CREUTZ DEMON ON AN ISING CHAIN: THE ENERGY QUANTUM SETS THE TEMPERATURE READING

1. Model and conventions

A model row of two-state dimers on a semiconductor surface is treated as an Ising ring. Site i carries sᵢ = ±1, there are N = 1000 sites, and the energy is

E = −J Σᵢ sᵢ sᵢ₊₁, with sɴ₊₁ = s₁ and J > 0.

The coupling is assumed to be J = 15 meV. Boltzmann's constant is k, and x = J/(kT).

A demon is one extra degree of freedom that holds an energy E_d ≥ 0. One move consists of three steps:

• Choose a site at random, each with probability 1/N.
• Compute the energy change ΔE that flipping its spin would cause.
• If ΔE ≤ E_d, flip the spin and replace E_d by E_d − ΔE. Otherwise leave spin and demon unchanged.

The sum E + E_d = E₀ is therefore fixed. The demon starts empty, so E₀ is the initial energy of the chain.

Call a pair of neighbours with opposite spins a wall. A ring has an even number n of walls, and E = −J(N − 2n). The run starts with n₀ = 240 walls, which gives E₀/(NJ) = −0.520.

The known E(T) follows from counting walls. There are 2·C(N,n) configurations with n walls, where C(N,n) is the binomial coefficient. Hence

Z = Σ(n even) 2·C(N,n) exp[x(N − 2n)] = (2 cosh x)ᴺ + (2 sinh x)ᴺ.

The second term divided by the first is (tanh x)ᴺ, which tends to zero as N → ∞ at fixed T > 0. In that limit

E(T) = −J d(ln Z)/dx = −NJ tanh(J/kT).

Setting E(T) = E₀ defines the reference temperature T_E = 302 K.

The demon's average energy in this ring is ⟨E_d⟩ = 6.55 meV. It comes from the full state count in section 5, so it contains no sampling noise. Both the wrong and the mended thermometer below are given this same average.

2. Wrong attempt (WRONG: the temperature found here is false)

[wrong] Turning a satisfied bond into an unsatisfied one costs 2J.

[wrong] The demon therefore exchanges energy in quanta e = 2J, whatever the coordination number, and E_d takes the values 0, 2J, 4J, 6J, …

[wrong] With P(E_d) ∝ exp(−E_d/kT) on these levels,

⟨E_d⟩ = 2J / [exp(2J/kT) − 1],

1/(kT) = (1/2J) ln(1 + 2J/⟨E_d⟩).

[wrong] Inserting ⟨E_d⟩ gives T = 203 K.

This false value is called T_w from here on.

3. The symptom

Two checks expose the result.

Energy check. At T_w the known E(T) gives E/(NJ) = −0.696. The chain's average energy follows from conservation as E₀ − ⟨E_d⟩, which gives −0.520 in the same units. The thermometer reports a chain colder than its energy permits.

Histogram check. Put q_w = exp(−2J/kT_w). The wrong law gives the odd multiples of 2J a total probability

(1 − q_w)(q_w + q_w³ + q_w⁵ + …) = q_w/(1 + q_w) = 0.152.

In the run these levels have probability zero: the demon starts at 0, and each accepted flip changes E_d by −4J, 0 or +4J, as section 4 shows.

4. The faulty line

The faulty line is: "The demon therefore exchanges energy in quanta e = 2J, whatever the coordination number."

The preceding line is true for one bond, but a move flips a spin, and that reverses every bond meeting at the site. For a site with z neighbours, u of them antiparallel to it,

ΔE = 2J sᵢ Σ(neighbours j) sⱼ = 2J(z − 2u), u = 0, 1, …, z.

Successive values of u change ΔE by 4J. The parity of z decides where this ladder sits:

• Even z: ΔE is a multiple of 4J. A demon that starts empty stays on 0, 4J, 8J, …, so e = 4J. This covers the chain (z = 2), the square lattice (z = 4) and the simple cubic lattice (z = 6).
• Odd z: ΔE is an odd multiple of 2J, and ±2J occur among the values. The demon's levels are then spaced by e = 2J. The honeycomb lattice (z = 3) is of this kind.

For the chain, ΔE is −4J, 0 or +4J. These flips remove two walls, shift one wall by one site, or create two walls.

5. Mended derivation

Step 1: all joint states are equally likely.

A joint state is a spin configuration together with the E_d that energy conservation assigns to it. If a flip is allowed, its reverse is allowed too, because it restores the earlier nonnegative E_d. Both are proposed with probability 1/N. The transition matrix is therefore symmetric, and the uniform distribution is stationary.

The joint states are also connected. Shifting a wall costs nothing, so two neighbouring walls can be brought to either side of a single site. Flipping that site removes both walls and gives the demon 4J. Repeating this leads from any state to one without walls. For n₀ ≥ 2 the two wall-free states are connected as well: create a pair of walls, carry one wall round the ring, and remove the pair. Since every move can be reversed, any state can reach any other. Long-time averages are then uniform averages over the joint states.

Step 2: the demon's distribution.

Let Ω(E) be the number of chain configurations with energy E. Each of them fixes one joint state, so

P(E_d) ∝ Ω(E₀ − E_d).

Write S = k ln Ω, interpolated smoothly between the levels, with 1/T = dS/dE and heat capacity C = dE/dT of the whole chain. Then d²S/dE² = −1/(T²C), and expansion to second order in E_d gives

P(E_d) ∝ exp[−E_d/(kT) − E_d²/(2kT²C)],

with T and C taken at E₀. At fixed T and E_d, C grows in proportion to N. The second term then vanishes as N → ∞, leaving

P(E_d) ∝ exp(−E_d/kT).

Step 3: the thermometer.

Let E_d = me with m = 0, 1, 2, …, and let q = exp(−e/kT). The geometric series gives

⟨E_d⟩ = e Σ m qᵐ / Σ qᵐ = e q/(1 − q) = e / [exp(e/kT) − 1].

Solving for the temperature,

1/(kT) = (1/e) ln(1 + e/⟨E_d⟩).

For e → 0 this becomes ⟨E_d⟩ = kT, the result for continuous energy. For the chain e = 4J, so

1/(kT) = (1/4J) ln(1 + 4J/⟨E_d⟩).

The same ⟨E_d⟩ as before now gives T = 300 K.

Step 4: check by direct counting.

When the demon holds 4Jm, the chain has 2m fewer walls than at the start. Therefore

P(m)/P(0) = C(N, n₀ − 2m)/C(N, n₀) = Π(i = 0 … 2m−1) (n₀ − i)/(N − n₀ + 1 + i).

Summing these weights over m = 0, …, n₀/2 produces the ⟨E_d⟩ quoted in section 1.

Now let N → ∞ at fixed f = n₀/N and fixed m. Each of the 2m factors tends to f/(1 − f). The condition E(T_E) = E₀ reads tanh x = 1 − 2f, which is the same as f/(1 − f) = exp(−2x). Hence

P(m)/P(0) → exp(−4mx) = exp(−4Jm/kT_E).

The count confirms the quantum 4J without using the entropy expansion.

Keeping the terms of order 1/N in the logarithm of the product gives

ln[P(m)/P(0)] = −4mx − (2m²/N)[1/f + 1/(1 − f)] + (m/N)[1/f − 1/(1 − f)] + O(1/N²).

The term in m² is the heat-capacity correction. To see this, differentiate E(T) to get C = Nk x²/cosh² x. Then

E_d²/(2kT²C) = 8m² cosh² x/N = (2m²/N)[1/f + 1/(1 − f)].

The term linear in m is a shift of order 1/N between 1/T taken from the slope of ln Ω and 1/T_E taken from the large-N formula E(T) = E₀.

For this ring the mended reading T and the reference T_E differ by 0.55 %. By the limit just derived, this difference vanishes as N → ∞ at fixed f.

6. Size of the error

Let x = J/(kT) be the mended reading and x_w = J/(kT_w) the wrong one, both from the same ⟨E_d⟩. The mended formula gives 4J/⟨E_d⟩ = exp(4x) − 1. Inserting this in the wrong formula,

x_w = ½ ln{1 + ½[exp(4x) − 1]} = ½ ln{½[1 + exp(4x)]} = x + ½ ln cosh 2x.

The ratio of the temperatures is therefore

T_w/T = x / (x + ½ ln cosh 2x).

For x > 0, 1 < cosh 2x < exp(2x), so 0 < ½ ln cosh 2x < x and

T/2 < T_w < T.

The wrong thermometer reads too low at every positive temperature. The ratio tends to 1 for kT ≫ J and to 1/2 for kT ≪ J. Values between these limits are:

kT/J = 4: T_w/T = 0.806
kT/J = 2: T_w/T = 0.697
kT/J = 1: T_w/T = 0.602
kT/J = 1/2: T_w/T = 0.547

For the ring of section 1:

Wrong reading, e = 2J: 203 K
Mended reading, e = 4J: 300 K
Reference from E(T) = E₀: 302 K

The slip lowers the reading by 97.8 K, or 32.6 % of the mended value.

The ratio T_w/T falls steadily from near 1 at kT ≫ J towards 1/2 at kT ≪ J, and the ring, at kT/J = 1.73, lies between the two limits. The curve shows the formula for T_w/T against kT/J, with the quanta held at e = 2J for the wrong reading and e = 4J for the mended one, and the same ⟨E_d⟩ given to both.

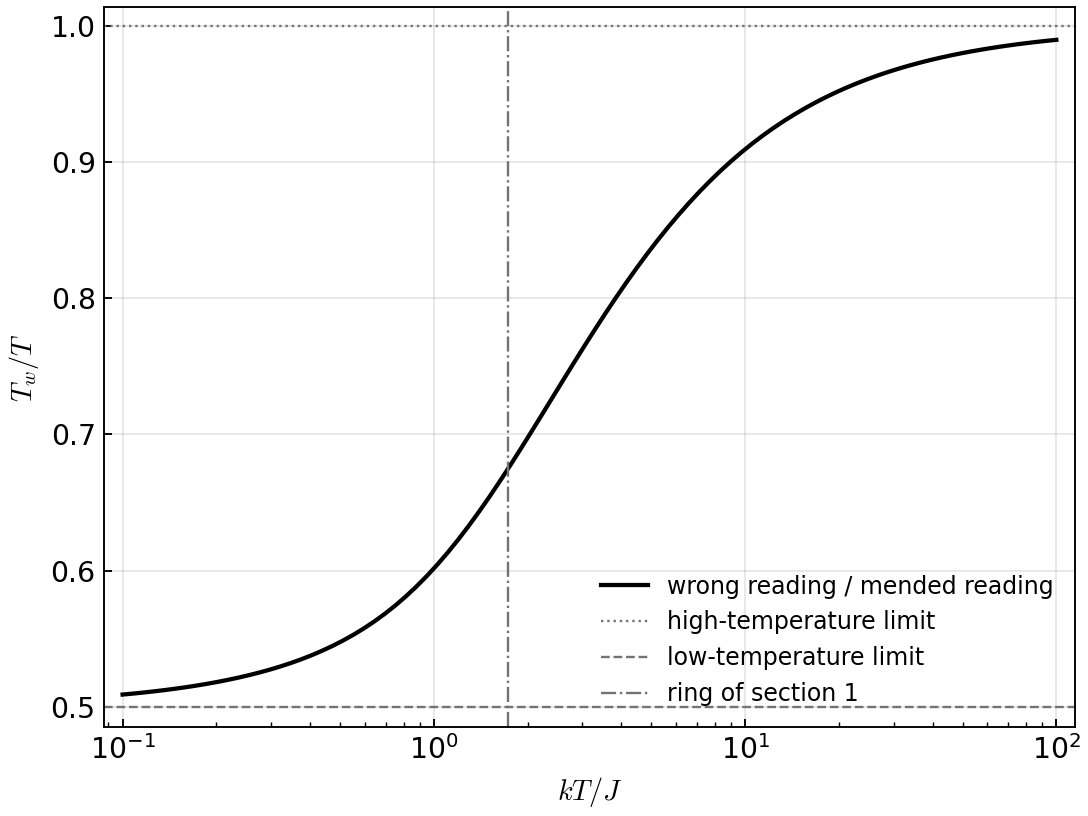

The level probabilities show the same error before any temperature is compared. Each line gives the full count, then the mended law at T, then the wrong law at T_w:

E_d = 0: 0.901; 0.902; 0.821
E_d = 2J: 0; 0; 0.147
E_d = 4J: 0.0892; 0.0888; 0.0264

Both laws reproduce the same ⟨E_d⟩ by construction, so the average alone cannot reveal the wrong quantum. The empty level at 2J and the known E(T) do reveal it.